TEMPERATURE OF MAXIMUM DECOMPOSITION RATE IN A HEATED GAS PARCEL

1. Premises and conventions

A parcel of gas carries a precursor, here SiHCl3, through a heated zone. The model rests on these premises.

(P1) The parcel has a uniform temperature T and exchanges no matter with its surroundings. No precursor is lost to walls.

(P2) The precursor is lost irreversibly by a first-order reaction, SiHCl3 → products. With n the amount of precursor left in the parcel, in mol,

  dn/dt = −k n.

(P3) The rate constant follows the Arrhenius law

  k(T) = A exp(−E/(R T)),

with A > 0 and E > 0 constant along the whole path. E is a molar energy and R is the gas constant.

(P4) The temperature of the parcel rises at a constant rate b > 0 from a starting value T0 > 0:

  T = T0 + b t.

The time derivative follows the moving parcel. The starting amount is n0 > 0.

The quantity to be maximised is the rate of loss of the amount,

  r = −dn/dt = k n,

in mol/s. It is a rate for the whole parcel, not a rate per unit volume. Section 7 treats the rate per unit volume separately.

Two abbreviations are used:

  θ = E/R (a temperature),  x = θ/T = E/(R T) (a pure number).

2. Amount left as a function of temperature

Since dT = b dt, the rate law becomes

  dn/dT = −(k/b) n.

Separating variables and integrating from T0 to T gives

  n(T) = n0 exp[ −(1/b) ∫ k(T′) dT′ ], T′ from T0 to T.

The exponential is positive, so n > 0 at every finite T. With k > 0 it follows that r > 0. Division by r is therefore allowed below.

3. Condition for the maximum

Differentiate r = k n by the product rule:

  dr/dt = n dk/dt + k dn/dt = n dk/dt − k² n.

The chain rule gives the first derivative on the right:

  dk/dt = (dk/dT)(dT/dt) = k (θ/T²) b.

Insert this and take out the factor k n = r:

  dr/dt = r [ b θ/T² − k ].

The first term in the bracket is the relative growth rate of k due to heating. The second is the relative rate at which the precursor is used up. Since r > 0, the derivative vanishes if and only if the two are equal. With θ = E/R, the stationary temperature T* obeys

  E b/(R T*²) = A exp(−E/(R T*)).  (1)

Because b is constant, the loss per kelvin, −dn/dT = r/b, is stationary at the same temperature.

4. The stationary point is a single maximum

Define the ratio of the two terms in the bracket,

  φ(T) = k T²/(b θ).

Then

  dr/dt = r (b θ/T²) [1 − φ(T)].

The logarithmic derivative of φ is

  d ln φ/dT = θ/T² + 2/T > 0,

so φ rises strictly. It tends to 0 for T → 0, where both k and T² vanish. It grows without bound for T → ∞, where k → A and T² → ∞. Hence φ = 1 at exactly one temperature T*.

For T < T*, φ < 1 and r rises. For T > T*, φ > 1 and r falls. If T0 < T*, r therefore has its greatest value at T*. If T0 ≥ T*, r falls from the start and its greatest value is the initial one.

Equation (1) contains neither n0 nor T0. The starting temperature enters through the condition T0 < T*.

5. Solution for T*

Write x* = E/(R T*), so that T* = θ/x*. The left side of (1) becomes

  b θ/T*² = b x*²/θ.

Equation (1) then reads b x*²/θ = A exp(−x*), or

  x*² exp(x*) = A θ/b.

Both sides are positive. Take the positive square root and divide by 2:

  (x*/2) exp(x*/2) = ½ √(A θ/b).

The Lambert function W is defined for positive argument z as the positive solution of W exp(W) = z. Hence x*/2 = W(½ √(A θ/b)), and

  T* = E / { 2 R W( ½ √(A E/(R b)) ) }.  (2)

The dependence on heating rate follows from the logarithm of (1):

  ln b = ln(A/θ) + 2 ln T* − θ/T*.

Differentiate with respect to T* at fixed A and E:

  d ln b/dT* = 2/T* + θ/T*² = (2 + x*)/T*.

The inverse is

  dT*/d ln b = T*/(x* + 2) > 0.  (3)

Faster heating moves the maximum to higher temperature. Equation (2) contains A and b through the ratio A/b, so multiplying both by the same factor leaves T* unchanged.

6. Amount left at the maximum

Let

  J(T) = (1/b) ∫ k(T′) dT′, T′ from 0 to T.

Here k(0) is set to its limit 0. The result of section 2 becomes

  n(T) = n0 exp[ −J(T) + J(T0) ].

Substitute T′ = θ/u, with dT′ = −θ du/u². The limits T′ = 0 and T′ = T become u = ∞ and u = x, so

  J(T) = (A θ/b) ∫ exp(−u)/u² du, u from x to ∞.

Now put u = x + v:

  J(T) = (A θ/b) [exp(−x)/x²] q(x),

  q(x) = ∫ exp(−v) (1 + v/x)⁻² dv, v from 0 to ∞.

At T*, section 5 gives A θ/b = x*² exp(x*). The prefactor of q then equals 1, and J(T*) = q(x*). Therefore

  n(T*)/n0 = exp[ −q(x*) + J(T0) ].  (4)

For v > 0 the factor (1 + v/x)⁻² lies between 0 and 1. Since ∫ exp(−v) dv = 1 over the same range, 0 < q(x) < 1. Also J(T0) > 0, so n(T*)/n0 > 1/e whenever T0 < T*.

For x → ∞ the integrand of q tends to exp(−v) at each v and stays below exp(−v). Dominated convergence gives q → 1. If J(T0) → 0 as well, the fraction left at the maximum tends to 1/e.

The greatest rate follows from r = k n and (1):

  r(T*) = [E b/(R T*²)] n(T*).

7. Rate per unit volume

Two further premises are needed here. The slow flow is modelled by a constant pressure p. The gas is ideal, and its total amount N in the parcel is taken as constant. The volume is then

  V = N R T/p,

which is proportional to T. The loss rate per unit volume is w = r/V. Its logarithmic derivative is

  (1/w) dw/dt = b θ/T² − k − b/T.

The last term comes from thermal expansion. Setting the sum to zero and multiplying by T/b gives, at the stationary temperature Tᵥ,

  k(Tᵥ) Tᵥ/b = E/(R Tᵥ) − 1.  (5)

The left side rises strictly with temperature from 0 without bound. The right side falls strictly from +∞ to −1. They cross once. Below the crossing w rises and above it w falls, so w has its maximum at Tᵥ if T0 < Tᵥ.

At T*, equation (1) gives k(T*) T*/b = x*, which is larger than x* − 1. The left side of (5) already exceeds the right side there, and hence Tᵥ < T*. Equation (1) thus belongs to the amount in the parcel, and equation (5) to the rate per unit volume under expansion.

8. Numerical illustration: SiHCl3 in a slow atmospheric flow

Conditions: b = 500 K/s, T0 = 300 K, p = 1 atm. The parcel has an initial volume of 1 cm³ and an initial SiHCl3 mole fraction of 0.01.

Model parameters: A = 10¹⁴ s⁻¹ (assumed) and E = 300 kJ/mol (assumed). The results below belong to this model.

Step 1. The temperature scale is θ = E/R = 36082 K, and A θ/b = 7.216 × 10¹⁵.

Step 2. The Lambert function gives x* = 2 W(½ √(A θ/b)) = 29.731.

Step 3. The temperature of maximum loss rate is

  T* = θ/x* = 1213.6 K.

It lies above T0, as section 4 requires. The parcel reaches it after (T* − T0)/b = 1.83 s.

Step 4. Check of the balance (1):

  E b/(R T*²) = 12.25 s⁻¹,
  A exp(−E/(R T*)) = 12.25 s⁻¹.

Step 5. The integral in (4) is q(x*) = 0.9387, and J(T0) = 2.9 × 10⁻⁴¹. The fraction of SiHCl3 left at T* is

  n(T*)/n0 = 0.391.

Step 6. The ideal gas law gives the initial amount n0 as mole fraction × p V0/(R T0), with V0 the initial volume: n0 = 4.06 × 10⁻⁷ mol. The greatest loss rate of the parcel is

  r(T*) = k(T*) n(T*) = 1.95 × 10⁻⁶ mol/s.

Step 7. Doubling b at the same A and E raises T* by 27.1 K, from (2).

The heating rate b is varied on a logarithmic axis, and T* from (2) is plotted for three values of E at fixed A = 10¹⁴ s⁻¹. Each curve rises with b, and at a given b a larger E puts the maximum at a higher temperature.

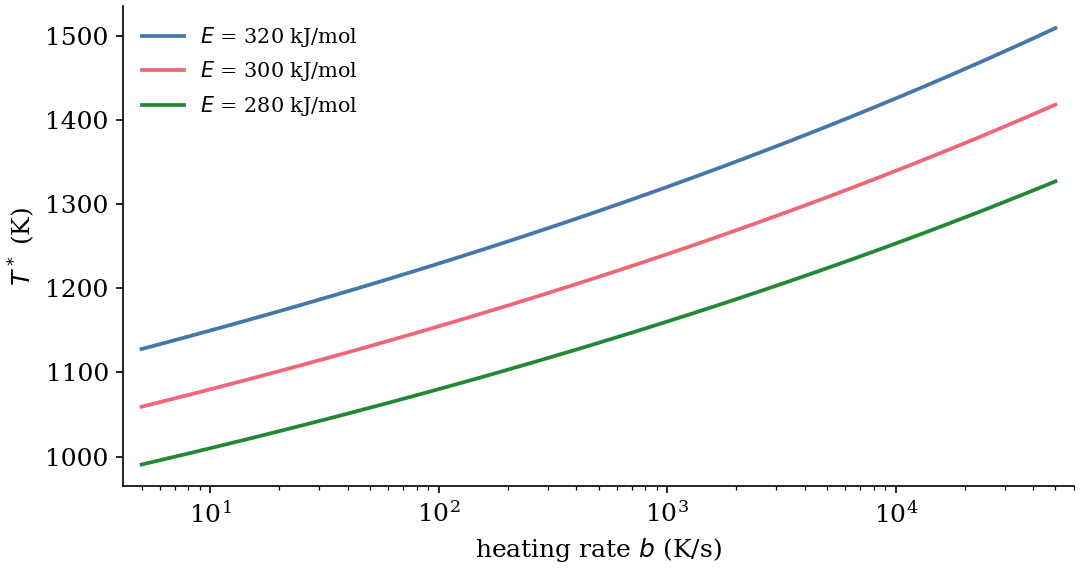

Step 8. With the total gas amount taken as constant, (5) gives Tᵥ = 1212.3 K. The loss rate per unit volume peaks 1.3 K below T*.